# Throttling penalty in vapour-compression chip cooling

A pure refrigerant circulates steadily between an evaporator at absolute temperature $T_c$ and a condenser at $T_h>T_c$. Both heat exchangers are isobaric, the compressor and the expansion device are adiabatic, and changes of kinetic and potential energy are set to zero. The states are:

- **1**: compressor inlet, a liquid–vapour mixture at $T_c$;
- **2**: compressor outlet, saturated vapour at $T_h$, with $s_2=s_1$;
- **3**: condenser outlet, saturated liquid at $T_h$;
- **4**: evaporator inlet, a mixture at $T_c$;
- **f**: saturated liquid at $T_c$, used as a reference.

Specific enthalpy is $h$ and specific entropy is $s$. The condensation heat at $T_h$ is $L_h=h_2-h_3$, and $L_c$ is the latent heat at $T_c$. The cooling $q=h_1-h_4$, the net work input $w$ and $L_h$ are positive quantities per unit mass of refrigerant. The coefficient of performance is $\mathrm{COP}=q/w$, and $\Delta T=T_h-T_c$.

The liquid is incompressible, with constant heat capacity $c$ and specific volume $v$. Its property changes are therefore

$$ds=\frac{c\,dT}{T},\qquad dh=T\,ds+v\,dp=c\,dT+v\,dp .$$

Problems 1 to 4 neglect the liquid compression work by setting $v=0$. Problem 5 restores it.

## Problem 1. The cycle without a throttle

Let an isentropic expander take the liquid from state 3 to a mixture 4s at $T_c$, and let its work help to drive the compressor. Find the cooling $q_0$, the net work $w_0$ and the COP.

**Solution.** Condensation takes place at constant pressure and temperature, so $L_h=T_h(s_2-s_3)$. Both the compressor and the expander are isentropic, which gives

$$s_1-s_{4s}=s_2-s_3=\frac{L_h}{T_h}.$$

Evaporation is also at constant pressure and temperature, so $dh=T_c\,ds$ and

$$q_0=T_c(s_1-s_{4s})=L_h\frac{T_c}{T_h}.$$

The energy balance of the cycle is $q_0+w_0=L_h$. Hence

$$w_0=L_h\frac{\Delta T}{T_h},\qquad \mathrm{COP}_C=\frac{q_0}{w_0}=\frac{T_c}{\Delta T}.$$

This is the Carnot value, and it serves as the reference for the throttled cycle.

## Problem 2. What the throttle destroys

Replace the expander by a throttle. Find the enthalpy difference $\delta=h_4-h_{4s}$ and the entropy generated per unit mass.

**Solution.** An adiabatic throttle delivers no work, so $h_4=h_3$. With $v=0$, the liquid relations between f and 3 give

$$h_4-h_f=h_3-h_f=c\,\Delta T,\qquad s_3-s_f=c\ln\frac{T_h}{T_c}.$$

The expander outlet has $s_{4s}=s_3$ and lies in the two-phase region at $T_c$. Therefore

$$h_{4s}-h_f=T_c(s_3-s_f)=c\,T_c\ln\frac{T_h}{T_c}.$$

Subtraction gives the throttling penalty

$$\boxed{\;\delta=c\left[T_h-T_c-T_c\ln\frac{T_h}{T_c}\right]=c\int_{T_c}^{T_h}\left(1-\frac{T_c}{T}\right)dT\;}$$

The integrand is positive for $T>T_c$, so $\delta>0$. The integral is the work that reversible engines would deliver if the liquid were cooled from $T_h$ to $T_c$ and each portion of heat $c\,dT$ were passed from $T$ to a reservoir at $T_c$.

States 4 and 4s have the same temperature and pressure. The entropy generated is thus

$$s_4-s_3=s_4-s_{4s}=\frac{\delta}{T_c}.$$

## Problem 3. Cooling and COP with the throttle

Find $q$, $w$ and the COP of the throttled cycle. State the condition under which the compressor inlet is wet.

**Solution.** State 1 is the same as in Problem 1, while the evaporator inlet enthalpy is higher by $\delta$. Hence

$$\boxed{\;q=L_h\frac{T_c}{T_h}-c\left[T_h-T_c-T_c\ln\frac{T_h}{T_c}\right]\;}$$

The work is now that of the compressor alone. Since $h_4=h_3$,

$$w=h_2-h_1=(h_2-h_3)-(h_1-h_4)=L_h-q,$$

$$\boxed{\;\mathrm{COP}=\frac{q}{L_h-q}=\frac{q_0-\delta}{w_0+\delta}\;}$$

The penalty enters twice. The evaporator loses the cooling $\delta$, and the cycle loses the expander work $h_3-h_{4s}$, which also equals $\delta$. The relative changes of cooling and work have magnitudes $\delta/q_0$ and $\delta/w_0$. Their ratio is

$$\frac{\delta/w_0}{\delta/q_0}=\frac{q_0}{w_0}=\frac{T_c}{\Delta T},$$

so the relative change of the work is the larger one whenever $\Delta T<T_c$.

The entropy of state 1 relative to f is $L_h/T_h+c\ln(T_h/T_c)$. Its vapour mass fraction is therefore

$$x_1=\frac{T_c}{L_c}\left[\frac{L_h}{T_h}+c\ln\frac{T_h}{T_c}\right].$$

The inlet is wet if $x_1<1$. The latent heat $L_c$ enters this condition but not $q$ or the COP.

## Problem 4. Fraction of the Carnot value

Express $\eta=\mathrm{COP}/\mathrm{COP}_C$ through $\delta$, and expand it for small $\Delta T$ at fixed $T_c$, $c$ and $L_h$.

**Solution.** Division of the numerator by $q_0$ and of the denominator by $w_0$ gives

$$\eta=\frac{1-\delta/q_0}{1+\delta/w_0}
=\frac{1-\dfrac{T_h\,\delta}{T_cL_h}}{1+\dfrac{T_h\,\delta}{L_h\,\Delta T}}.$$

With $\theta=\Delta T/T_c$, the penalty is $\delta=cT_c[\theta-\ln(1+\theta)]$. The series $\ln(1+\theta)=\theta-\theta^2/2+O(\theta^3)$ yields

$$\delta=\frac{c\,(\Delta T)^2}{2T_c}+O\!\left((\Delta T)^3\right).$$

The correction in the numerator of $\eta$ is then of second order in $\Delta T$, while the one in the denominator is $c\,\Delta T/(2L_h)$ to first order. Thus

$$\eta=1-\frac{c\,\Delta T}{2L_h}+O\!\left((\Delta T)^2\right).$$

To this order, the lost fraction is half the ratio of the liquid's sensible heat $c\,\Delta T$ to the condensation heat.

## Problem 5. Restoring the liquid compression work

Let $v>0$, and let the condenser and evaporator pressures be $p_h$ and $p_c$, with $\Delta p=p_h-p_c$. Correct $q$ and the COP, and find the limit of $\mathrm{COP}/\mathrm{COP}_C$ as $\Delta T\to0$.

**Solution.** The entropy of the incompressible liquid does not depend on pressure, so states 1 and 4s are unchanged relative to f. The enthalpy difference across the liquid becomes

$$h_3-h_f=c\,\Delta T+v\,\Delta p.$$

The penalty grows from $\delta$ to $\delta+v\,\Delta p$, and the balance $w=L_h-q$ still holds. With a subscript $v$ for the corrected quantities,

$$q_v=q-v\,\Delta p,\qquad w_v=w+v\,\Delta p,\qquad \mathrm{COP}_v=\frac{q-v\,\Delta p}{w+v\,\Delta p}.$$

The formulas of Problem 3 thus require $v\,\Delta p\ll q$ and $v\,\Delta p\ll w$.

For small $\Delta T$, the Clapeyron equation gives

$$\Delta p=\frac{L\,\Delta T}{T_c(v_g-v)}+O\!\left((\Delta T)^2\right),$$

where $v_g$ is the specific volume of saturated vapour and $L$ is the common limit of $L_h$ and $L_c$. The penalty $\delta$ is of second order, so

$$w_v=\frac{L\,\Delta T}{T_c}\left[1+\frac{v}{v_g-v}\right]+O\!\left((\Delta T)^2\right),\qquad q_v\to L .$$

It follows that

$$\frac{\mathrm{COP}_v}{\mathrm{COP}_C}\;\longrightarrow\;\frac{1}{1+\dfrac{v}{v_g-v}}=1-\frac{v}{v_g}.$$

For $v=0$ this limit is 1, in agreement with Problem 4. For $v>0$ a loss remains even at vanishing lift, because $v\,\Delta p$ and $w_0$ both fall linearly with $\Delta T$.

## Problem 6. A chiller for cold-plate water

A chiller of the R1234ze type supplies water at 293 K to the cold plates of a processor rack. The evaporator is 5 K colder than the supplied water, and the condenser is at 318 K. The water carries a chip heat load of 50 kW to the evaporator; pump heat and heat leaks are set to zero.

The refrigerant is represented by a model fluid with these assumed parameters:

| Parameter | Assumed value |
|---|---|
| $L_h$ | 150 kJ/kg |
| $L_c$ | 180 kJ/kg |
| $c$ | 1.4 kJ/(kg K) |
| $v$ | 0.9 cm³/g |
| $p_c$ | 400 kPa |
| $p_h$ | 900 kPa |

The results belong to this model, not to R1234ze itself. Find the COP, the refrigerant flow, the compressor power and the power caused by throttling.

**Solution.** The evaporator temperature is $T_c=$ 288 K, and the lift is $\Delta T=$ 30 K. The inlet condition of Problem 3 gives $x_1=$ 0.977, which is below 1, so the compression starts wet as required.

The penalty is $\delta=$ 2.05 kJ/kg. It lowers the cooling by 1.5 % and raises the work by 14 % relative to the cycle with an expander. The power in the following table is the net shaft power $\dot W=\dot Q/\mathrm{COP}$ at the load $\dot Q$.

| Cycle | Cooling (kJ/kg) | Work (kJ/kg) | COP | Power (kW) |
|---|---:|---:|---:|---:|
| Isentropic expander | 135.8 | 14.15 | 9.60 | 5.21 |
| Throttle, $v=0$ | 133.8 | 16.20 | 8.26 | 6.05 |
| Throttle, $v>0$ | 133.4 | 16.65 | 8.01 | 6.24 |

For the throttled cycle with $v=0$, the required refrigerant flow is

$$\dot m=\frac{\dot Q}{q},$$

which equals 0.374 kg/s. The condenser rejects $\dot Q+\dot W=$ 56.1 kW.

The COP is a fraction $\eta=$ 0.860 of the Carnot value. The first-order formula of Problem 4 gives 0.860, which agrees within one percent.

Both relative changes grow as the condenser gets hotter, but the increase of work $\delta/w_0$ stays far above the loss of cooling $\delta/q_0$. The curves compare the throttled cycle at $v=0$ with the expander cycle for varied $T_h$, with $T_c=$ 288 K, $L_h=$ 150 kJ/kg and $c=$ 1.4 kJ/(kg K) held fixed. With $L_c=$ 180 kJ/kg, the compressor inlet is wet over the whole range shown.

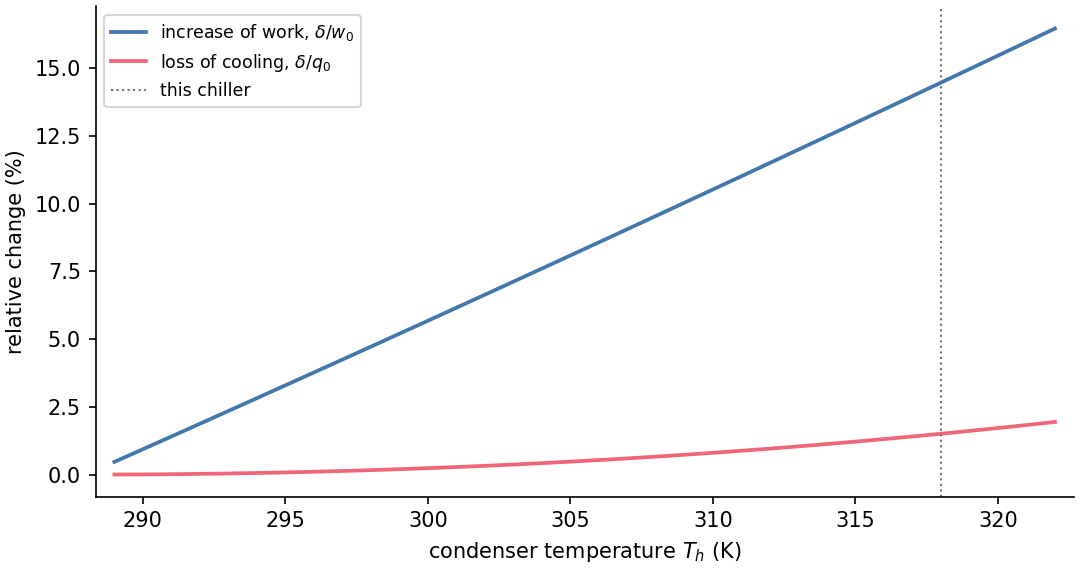

The extra power follows from the entropy generated in the throttle. Substitution of $q=q_0-\delta$ and $w=w_0+\delta$ shows that

$$w=q\,\frac{\Delta T}{T_c}+T_h\,\frac{\delta}{T_c}.$$

The first term is the reversible work for the same cooling. Multiplication of the second term by $\dot m$ gives

$$\dot W-\dot W_C=\dot m\,T_h\,\frac{\delta}{T_c},$$

where $\dot W_C=\dot Q/\mathrm{COP}_C$. For this chiller the throttle costs 0.844 kW of compressor power.

The neglected term is $v\,\Delta p=$ 0.450 kJ/kg, or 22 % of $\delta$. Restoring it adds 0.189 kW to the compressor power at the same chip load.